\section*{Question: at what pressure do self-multiplying silicon clusters outrun their loss to the walls?}

I am modelling silane diluted in hydrogen between two wide parallel plates a distance $h$ apart. In my model a reactive silicon cluster that reacts with SiH$_4$ leaves two reactive clusters behind, so each cluster multiplies at the rate $k_b[\mathrm{SiH_4}]$. Every cluster that reaches a plate is absorbed. With silane fraction $x$ and diffusion coefficient $D=D_0p_0/p$ at fixed temperature, I was told that growth begins at
\begin{equation}
p\,h=\pi\left(\frac{D_0\,p_0\,R\,T}{k_b\,x}\right)^{1/2}.
\label{eq:claim}
\end{equation}
How does this follow from the diffusion equation? Where does the $\pi$ come from, and why do pressure and gap enter as a product? What is the threshold pressure for 10\% SiH$_4$ in H$_2$ with $h=$ 2 cm at 950 K?

\section*{Answer}

The slowest-decaying diffusion profile between absorbing plates is a half sine wave, which loses clusters at the rate $\pi^2D/h^2$. Growth begins when multiplication matches this rate. Multiplication is proportional to $p$ and the loss to $1/(p\,h^2)$, so their balance fixes $p\,h$.

\subsection*{Premises and conventions}

\begin{itemize}
\item The gas is ideal, at rest, and uniform in temperature $T$, pressure $p$ and silane mole fraction $x$. Silane consumption is neglected, so $x$ stays constant.
\item The plates lie at $z=0$ and $z=h$. The number density of reactive clusters, $n(z,t)$, depends on $z$ and $t$ alone.
\item All reactive clusters share one diffusion coefficient $D$, and their flux towards larger $z$ is $J=-D\,\partial n/\partial z$. At fixed $T$ and composition $D=D_0p_0/p$, where $D_0$ is the value at the reference pressure $p_0$.
\item Each multiplication event has a net gain of one reactive cluster. The concentration $[\mathrm{SiH_4}]$ is in moles per volume, so $k_b$ has the unit m$^3$\,mol$^{-1}$\,s$^{-1}$. There is no other gain or loss in the gas.
\item The plates absorb perfectly: $n(0,t)=n(h,t)=0$.
\item The initial density $n_0(z)$ is continuous, nowhere negative, zero at the plates and positive somewhere between them.
\end{itemize}

``Growth'' means that the number of clusters per plate area, $N(t)=\int_0^h n\,dz$, increases without bound.

\subsection*{Step 1: the balance equation}

Take a slab between $z$ and $z+dz$. Per unit area, diffusion brings in $J(z)-J(z+dz)=-(\partial J/\partial z)\,dz$ clusters per time, and multiplication adds $k_b[\mathrm{SiH_4}]\,n\,dz$. Dividing by $dz$ and inserting the flux gives
\begin{equation}
\frac{\partial n}{\partial t}=D\,\frac{\partial^2 n}{\partial z^2}+\beta\,n,
\qquad \beta=k_b[\mathrm{SiH_4}].
\label{eq:balance}
\end{equation}
Since $x$, $p$ and $T$ are uniform and constant, so are $\beta$ and $D$.

\subsection*{Step 2: separate multiplication from diffusion}

Write $n=e^{\beta t}u$. Then $\partial n/\partial t=\beta n+e^{\beta t}\,\partial u/\partial t$, the terms $\beta n$ cancel in \eqref{eq:balance}, and
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac{\partial^2 u}{\partial z^2},
\qquad u(0,t)=u(h,t)=0 .
\label{eq:heat}
\end{equation}
Look for products $u=Z(z)\,e^{-D\lambda t}$. They require $Z''=-\lambda Z$ with $Z(0)=Z(h)=0$. Multiplying by $Z$ and integrating by parts, with the boundary term zero at both plates, gives
\begin{equation}
\lambda\int_0^h Z^2\,dz=\int_0^h (Z')^2\,dz>0 .
\end{equation}
The right-hand side is positive because a constant $Z$ that vanishes at the plates is zero everywhere. Hence $\lambda=q^2$ with $q>0$. The condition at $z=0$ selects $Z=\sin qz$, and the condition at $z=h$ requires $\sin qh=0$, so $q=m\pi/h$ with $m=1,2,3,\dots$

For an initial density of the stated kind, the sine-series theorem for the heat equation says that the superposition of these products is the unique solution of \eqref{eq:heat}. Restoring the factor $e^{\beta t}$,
\begin{equation}
n(z,t)=\sum_{m=1}^{\infty} b_m\,e^{\sigma_m t}\sin\frac{m\pi z}{h},
\qquad
\sigma_m=\beta-\frac{m^2\pi^2D}{h^2},
\label{eq:series}
\end{equation}
for $t>0$. Because $\int_0^h\sin^2(m\pi z/h)\,dz=h/2$ and different sines are orthogonal, the coefficients are
\begin{equation}
b_m=\frac{2}{h}\int_0^h n_0(z)\,\sin\frac{m\pi z}{h}\,dz .
\label{eq:coeff}
\end{equation}

\subsection*{Step 3: the first mode decides}

Integrating \eqref{eq:series} over the gap gives
\begin{equation}
N(t)=\sum_{m=1}^{\infty} b_m\,\frac{h\,[1-(-1)^m]}{m\pi}\,e^{\sigma_m t}.
\end{equation}
Divide by $e^{\sigma_1t}$. Each term with $m\ge2$ then carries the factor $e^{-(m^2-1)\pi^2Dt/h^2}$, which tends to zero. From \eqref{eq:coeff}, $|b_m|\le 2\max n_0$, so for all $t$ beyond any fixed positive time the terms are bounded by a summable sequence. The limit may therefore be taken term by term:
\begin{equation}
\lim_{t\to\infty}N(t)\,e^{-\sigma_1t}=\frac{2h\,b_1}{\pi}.
\label{eq:late}
\end{equation}
The coefficient $b_1$ is positive, because $\sin(\pi z/h)>0$ between the plates and $n_0$ is nowhere negative and positive somewhere. Thus $N$ decays to zero if $\sigma_1<0$, tends to a positive constant if $\sigma_1=0$, and grows without bound if $\sigma_1>0$. The threshold is $\sigma_1=0$:
\begin{equation}
k_b[\mathrm{SiH_4}]=\frac{\pi^2D}{h^2}.
\label{eq:threshold}
\end{equation}

\subsection*{Step 4: insert the pressure}

The ideal-gas law gives $[\mathrm{SiH_4}]=xp/(RT)$. With $D=D_0p_0/p$ the growth rate of the first mode becomes
\begin{equation}
\sigma_1(p)=\frac{k_b\,x\,p}{RT}-\frac{\pi^2D_0\,p_0}{p\,h^2}.
\label{eq:sigma}
\end{equation}
Setting this to zero and multiplying by $p\,h^2RT/(k_bx)$ gives
\begin{equation}
p^2h^2=\frac{\pi^2D_0\,p_0\,RT}{k_b\,x}.
\end{equation}
Both $p$ and $h$ are positive, so the positive root applies, and it is \eqref{eq:claim}. Call the corresponding pressure $p_c$. In terms of it, \eqref{eq:sigma} reads
\begin{equation}
\sigma_1(p)=\frac{k_b\,x\,p_c}{RT}\left(\frac{p}{p_c}-\frac{p_c}{p}\right),
\end{equation}
which is negative below $p_c$ and positive above it. Raising the pressure at fixed $T$, $x$ and $h$ therefore takes the gas from decay to growth.

\subsection*{Step 5: the same threshold with a steady supply of clusters}

Now add to \eqref{eq:balance} a constant, uniform nucleation rate $S>0$ of new reactive clusters per volume. With $q=\sqrt{\beta/D}$ and $qh<\pi$, the steady density that vanishes at both plates is
\begin{equation}
n_s(z)=\frac{S}{\beta}\left[\frac{\cos q(z-h/2)}{\cos(qh/2)}-1\right].
\end{equation}
Indeed, $D\,n_s''=-S\cos q(z-h/2)/\cos(qh/2)$, and adding $\beta n_s+S$ gives zero. Integration over the gap yields
\begin{equation}
\int_0^h n_s\,dz=\frac{S}{\beta}\left[\frac{2}{q}\tan\frac{qh}{2}-h\right].
\end{equation}
This grows without bound as $qh$ approaches $\pi$ from below. The condition $qh=\pi$ is $\beta=\pi^2D/h^2$, which is \eqref{eq:threshold} again. The nucleation rate $S$ scales the population below threshold but leaves the threshold itself unchanged.

\subsection*{Numerical illustration}

Take 10\% SiH$_4$ in H$_2$ at $T=$ 950 K with $h=$ 2 cm. For the model clusters I assume $D_0=$ 2 cm$^2$\,s$^{-1}$ at this temperature and an assumed reference pressure $p_0=$ 100 kPa, and an assumed multiplication constant $k_b=$ 10000 m$^3$\,mol$^{-1}$\,s$^{-1}$. Equation \eqref{eq:claim} then gives $p\,h=$ 39.5 Pa\,m, and division by the gap gives
\begin{equation}
p_c=\text{1.97 kPa}.
\end{equation}
At this pressure the silane concentration is 0.0250 mol\,m$^{-3}$ and the cluster diffusion coefficient is 101 cm$^2$\,s$^{-1}$. Multiplication then proceeds at $k_b[\mathrm{SiH_4}]=$ 250 s$^{-1}$ and the loss to the plates at $\pi^2D/h^2=$ 250 s$^{-1}$, in balance as \eqref{eq:threshold} requires. In this model, clusters die out below $p_c$ and multiply without bound above it.

Pressure is varied in the figure, which compares the multiplication rate with the first mode's loss rate to the plates for 10\% SiH$_4$, $T=$ 950 K and $h=$ 2 cm, with $D_0$, $p_0$ and $k_b$ as assumed above. The rising multiplication line crosses the falling loss curve at $p_c=$ 1.97 kPa; loss is the faster process to the left of the crossing and multiplication to the right.

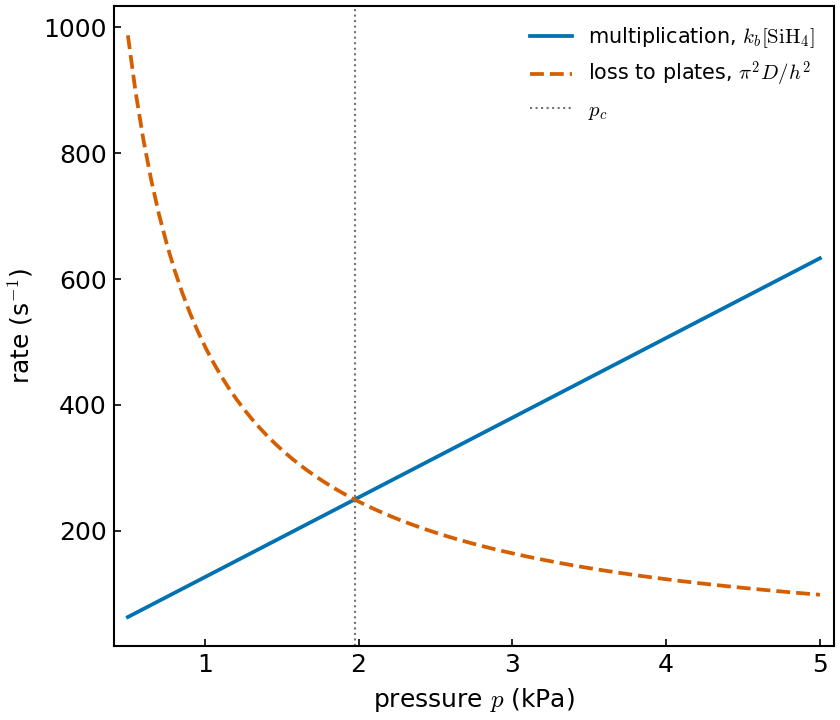

